# Thermal expansion tensor of a monoclinic crystal from Bragg angles

## Problem

A model crystal standing for β-Ga₂O₃ is monoclinic with unique axis $b$. Five reflections are recorded with X-rays of wavelength $\lambda$ = 1.5406 Å at $T_{\rm lo}$ = 300 K and $T_{\rm hi}$ = 800 K. The readings are made for this exercise, so the results belong to the model crystal. Each value of $2\theta$ has an independent standard error of 0.002°, rounding included.

| $m$ | $hkl$ | $2\theta_{\rm lo}$ (°) | $2\theta_{\rm hi}$ (°) |
|---|---|---|---|
| 1 | $6\,0\,0$ | 45.881 | 45.803 |
| 2 | $0\,2\,0$ | 60.899 | 60.629 |
| 3 | $4\,0\,3$ | 64.750 | 64.596 |
| 4 | $\bar 6\,0\,3$ | 59.197 | 58.979 |
| 5 | $1\,1\,3$ | 59.930 | 59.721 |

Assume Bragg's law $\lambda=2d\sin\theta$, homogeneous expansion that keeps the crystal monoclinic, and a reciprocal metric that is linear in $T$ over the interval $\Delta T=T_{\rm hi}-T_{\rm lo}$. All results refer to the mean temperature $T_0$ = 550 K.

**(a)** Relate the expansion tensor $\alpha$ to the plane spacings, the volume and the cell parameters.

**(b)** Infer the cell and $\alpha$ from reflections 1 to 4.

**(c)** Propagate the errors of the angles to $\alpha$ and to the volume expansion.

**(d)** Find the principal values and axes and the rates of change of the cell parameters, with errors.

**(e)** Test the result with reflection 5, and name two systematic errors that escape this test.

## Solution

### (a) The tensor and the cell

Take Cartesian axes $x_1\parallel\mathbf a^*$, $x_2\parallel\mathbf b$, $x_3\parallel\mathbf c$. A prime denotes $d/dT$, and angles in formulas are in radians. The matrix with columns $\mathbf a,\mathbf b,\mathbf c$ and its inverse are

$$M=\begin{pmatrix}a\sin\beta&0&0\\0&b&0\\a\cos\beta&0&c\end{pmatrix},\qquad M^{-1}=\begin{pmatrix}1/(a\sin\beta)&0&0\\0&1/b&0\\-\cot\beta/c&0&1/c\end{pmatrix}.$$

A lattice vector changes as $\mathbf r'=L\mathbf r$ with $L=M'M^{-1}$. The antisymmetric part of $L$ is a rotation, and the symmetric part defines $\alpha=(L+L^{\mathsf T})/2$.

The reciprocal lattice vector of length $1/d$ is

$$\mathbf g=(M^{-1})^{\mathsf T}(h,k,l)^{\mathsf T}=\left(\frac{h}{a\sin\beta}-\frac{l\cot\beta}{c},\ \frac kb,\ \frac lc\right)^{\mathsf T}.\tag{1}$$

Differentiating $M^{\mathsf T}\mathbf g=\text{const}$ gives $\mathbf g'=-L^{\mathsf T}\mathbf g$, so $(\ln d)'=-\mathbf g\cdot\mathbf g'/g^2=\mathbf g\cdot L^{\mathsf T}\mathbf g/g^2$. The antisymmetric part drops out of this quadratic form. With the unit normal $\mathbf n=\mathbf g/g$, and with Jacobi's formula applied to $V=\det M$,

$$(\ln d)'=\sum_{i,j}\alpha_{ij}n_in_j,\qquad(\ln V)'=\operatorname{tr}L=\operatorname{tr}\alpha.\tag{2}$$

Write $\alpha_a=(\ln a)'$, and likewise for $b$ and $c$. Multiplying out $M'M^{-1}$ gives one off-diagonal element, $L_{31}=(\alpha_a-\alpha_c)\cot\beta-\beta'$. Hence $\alpha_{12}=\alpha_{23}=0$ and

$$\begin{aligned}\alpha_{11}&=[\ln(a\sin\beta)]'=\alpha_a+\beta'\cot\beta,\qquad\alpha_{22}=\alpha_b,\qquad\alpha_{33}=\alpha_c,\\ \alpha_{13}&=\tfrac12\left[(\alpha_a-\alpha_c)\cot\beta-\beta'\right].\end{aligned}\tag{3}$$

### (b) Inversion

**Cell.** Each reading gives $Q=1/d^2=4\sin^2\theta/\lambda^2$. By (1),

$$Q=h^2A+k^2B+l^2C+2hlE,$$

with the reciprocal metric components $A=1/(a\sin\beta)^2$, $B=1/b^2$, $C=1/(c\sin\beta)^2$ and $E=-\cos\beta/(ac\sin^2\beta)$. These are linear in $T$, so $Q$ at $T_0$ is the mean of $Q_{\rm lo}$ and $Q_{\rm hi}$. The means $Q_m$ give

$$A=\frac{Q_1}{6^2},\quad B=\frac{Q_2}{2^2},\quad E=\frac{Q_3-Q_4+(6^2-4^2)A}{2\cdot3\cdot(4+6)},\quad C=\frac{Q_3-4^2A-(2\cdot4\cdot3)E}{3^2}.$$

With $D=AC-E^2$, the cell follows from $a^2=C/D$, $b^2=1/B$, $c^2=A/D$ and $\cos\beta=-E/\sqrt{AC}$:

$a$ = 12.222 Å, $b$ = 3.046 Å, $c$ = 5.810 Å, $\beta$ = 103.84°.

**Rates.** The linearity of $Q$ also fixes $y=(\ln d)'=-Q'/(2Q)$ at $T_0$:

$$y=\frac{1}{\Delta T}\,\frac{Q_{\rm lo}-Q_{\rm hi}}{Q_{\rm lo}+Q_{\rm hi}}=\frac1{\Delta T}\tanh\left(\ln\frac{\sin\theta_{\rm lo}}{\sin\theta_{\rm hi}}\right).\tag{4}$$

The wavelength has cancelled. The table lists the rates, with 1 ppm = $10^{-6}$, and their errors $\sigma_m$ from part (c).

| $m$ | $y_m$ (ppm/K) | $\sigma_m$ (ppm/K) |
|---|---|---|
| 1 | 3.22 | 0.117 |
| 2 | 8.04 | 0.084 |
| 3 | 4.25 | 0.078 |
| 4 | 6.71 | 0.087 |
| 5 | 6.34 | 0.086 |

**Tensor.** The normals of reflections 1 and 2 lie along $x_1$ and $x_2$, so $\alpha_{11}=y_1$ and $\alpha_{22}=y_2$. For an $h0l$ reflection with $l\ne0$, put $u=n_1/n_3=(hA+lE)/(l\sqrt D)$ and $v=1+u^2$. Equation (2) becomes

$$v\,y=u^2\alpha_{11}+\alpha_{33}+2u\,\alpha_{13}.$$

Here $u_3$ = 0.8992 and $u_4$ = -0.7328. Solving the two equations gives $\mathbf p=W\mathbf y$ for $\mathbf p=(\alpha_{11},\alpha_{22},\alpha_{33},\alpha_{13})^{\mathsf T}$ and $\mathbf y=(y_1,y_2,y_3,y_4)^{\mathsf T}$, where

$$W=\begin{pmatrix}1&0&0&0\\0&1&0&0\\u_3u_4&0&-\dfrac{u_4v_3}{u_3-u_4}&\dfrac{u_3v_4}{u_3-u_4}\\-\dfrac{u_3+u_4}{2}&0&\dfrac{v_3}{2(u_3-u_4)}&-\dfrac{v_4}{2(u_3-u_4)}\end{pmatrix}.\tag{5}$$

With the errors derived in (c), the result is:

| Component | Value (ppm/K) |
|---|---|
| $\alpha_{11}$ | 3.22 ± 0.12 |
| $\alpha_{22}$ | 8.04 ± 0.08 |
| $\alpha_{33}$ | 7.01 ± 0.12 |
| $\alpha_{13}$ | -1.08 ± 0.06 |

### (c) Propagation of errors

Errors are carried to first order, with the temperatures, the normals and $\beta$ held fixed. Differentiating (4),

$$\delta y=\frac{1-(y\Delta T)^2}{\Delta T}\left(\cot\theta_{\rm lo}\,\delta\theta_{\rm lo}-\cot\theta_{\rm hi}\,\delta\theta_{\rm hi}\right).$$

The error $\sigma_\theta$ of $\theta$ is half that of $2\theta$, and independent errors add in quadrature:

$$\sigma_m=\frac{1-(y_m\Delta T)^2}{\Delta T}\,\sigma_\theta\sqrt{\cot^2\theta_{m,\rm lo}+\cot^2\theta_{m,\rm hi}}.\tag{6}$$

The $y_m$ come from separate readings and are uncorrelated. Since $\delta\mathbf p=W\,\delta\mathbf y$, the covariance matrix of $\mathbf p$ and the variance of any function $f(\mathbf p)$ with gradient $\mathbf k$ are

$$\Sigma=W\operatorname{diag}(\sigma_1^2,\dots,\sigma_4^2)\,W^{\mathsf T},\qquad\sigma_f^2=\mathbf k^{\mathsf T}\Sigma\,\mathbf k.\tag{7}$$

The errors of the four components are the square roots of the diagonal of $\Sigma$. Letting $u_3$ and $u_4$ vary with the readings as well changes the error of $\alpha_{13}$ by less than one part in a thousand.

The choice of reflections enters through $W$, whose elements diverge as the two normals become parallel, $u_3\to u_4$. For a symmetric pair $u_3=-u_4=u>0$ with equal errors $\sigma$, equations (5) and (7) give

$$\sigma(\alpha_{13})=\frac{1+u^2}{2\sqrt2\,u}\,\sigma.$$

This is smallest at $u=1$, where the normals bisect the angles between the $x_1$ and $x_3$ axes.

Because $y_1$ enters both $\alpha_{11}$ and $\alpha_{33}$, these have the covariance $u_3u_4\sigma_1^2$, a correlation coefficient of -0.62. For the volume, $\mathbf k=(1,1,1,0)$ gives

$(\ln V)'$ = (18.27 ± 0.13) ppm/K.

Adding the three diagonal errors in quadrature would omit the negative covariance and give the larger value 0.19 ppm/K.

### (d) Principal axes and cell rates

One principal axis is $\mathbf b$, with the value $\alpha_{22}$. For a direction $(\sin\psi,0,\cos\psi)$, with $\psi$ counted from $\mathbf c$ towards $\mathbf a^*$, the quadratic form in (2) equals $\bar\alpha+q\cos2\psi+\alpha_{13}\sin2\psi$, where $\bar\alpha=(\alpha_{11}+\alpha_{33})/2$ and $q=(\alpha_{33}-\alpha_{11})/2$. Since $q>0$ here, its extrema and the direction of its maximum are

$$\alpha_\pm=\bar\alpha\pm\rho,\qquad\rho=\sqrt{q^2+\alpha_{13}^2},\qquad\psi_+=\tfrac12\arctan\frac{\alpha_{13}}{q}.$$

The gradients needed in (7) are

$$\mathbf k_\pm=\left(\frac{\rho\mp q}{2\rho},\,0,\,\frac{\rho\pm q}{2\rho},\,\pm\frac{\alpha_{13}}{\rho}\right),\qquad\mathbf k_\psi=\frac{(\alpha_{13},\,0,\,-\alpha_{13},\,2q)}{4\rho^2}.$$

They give $\alpha_+$ = (7.30 ± 0.11) ppm/K, $\alpha_-$ = (2.94 ± 0.10) ppm/K and $\psi_+$ = (-14.8 ± 1.0)°. As $|\alpha_{13}|$ exceeds ten times its error, the data exclude $\mathbf a^*$ and $\mathbf c$ as principal axes.

The plot below shows the expansion rate $\bar\alpha+q\cos2\psi+\alpha_{13}\sin2\psi$ at $T_0$ over one period of $\psi$, with the rates of reflections 1, 3 and 4 that fix its three coefficients. Without the $\alpha_{13}$ term the extrema would lie along $\mathbf c$ and $\mathbf a^*$, and the curve would miss reflections 3 and 4. This term moves the maximum to $\psi_+$ = -14.8° and widens the range of the rates to the interval from $\alpha_-$ to $\alpha_+$.

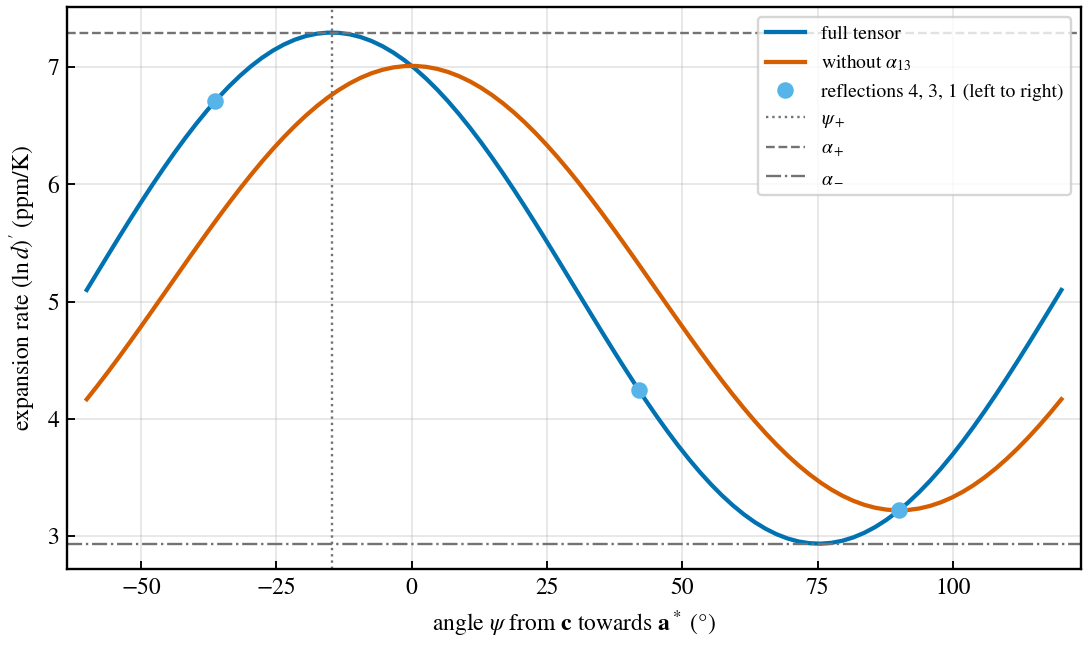

Equation (3) gives $\alpha_b$ and $\alpha_c$ directly. Solved for the other two rates, it yields

$$\begin{aligned}\alpha_a&=\alpha_{11}\sin^2\beta+\alpha_{33}\cos^2\beta+\alpha_{13}\sin2\beta,\\ \beta'&=\tfrac12(\alpha_{11}-\alpha_{33})\sin2\beta-2\alpha_{13}\sin^2\beta.\end{aligned}$$

Both are linear in $\mathbf p$, so their coefficients are the gradients for (7). The results are $\alpha_a$ = (3.94 ± 0.11) ppm/K and $\beta'$ = (2.91 ± 0.12) µrad/K. The edge $a$ expands faster than the spacing $a\sin\beta$ of the $(100)$ planes, because the obtuse angle $\beta$ opens on heating.

### (e) Test with the fifth reflection

The normal of reflection 5 follows from (1). With $\mathbf k_5=(n_1^2,n_2^2,n_3^2,2n_1n_3)$, equation (2) predicts $\mathbf k_5\cdot\mathbf p$ = 6.31 ppm/K. Reflection 5 was not used to find $\mathbf p$, so the residual and its variance are

$$r=y_5-\mathbf k_5\cdot\mathbf p,\qquad\sigma_r^2=\sigma_5^2+\mathbf k_5^{\mathsf T}\Sigma\,\mathbf k_5.$$

The value $r$ = (0.03 ± 0.12) ppm/K is within one standard error of zero, so a single tensor accounts for all five rates.

Two systematic errors escape this test:

1. A wrong $\Delta T$ multiplies every $y_m$ and $\sigma_m$ by the same factor. It rescales $\alpha$ and leaves $\psi_+$ and $r/\sigma_r$ unchanged.
2. A common offset $\eta$ in all $y_m$ adds $\eta$ times the unit tensor to $\alpha$, because $\mathbf n\cdot\mathbf n=1$ in (2). It shifts each principal value by $\eta$ and the volume expansion by $3\eta$, and leaves $\alpha_{13}$, $\psi_+$, $\beta'$ and $r$ unchanged.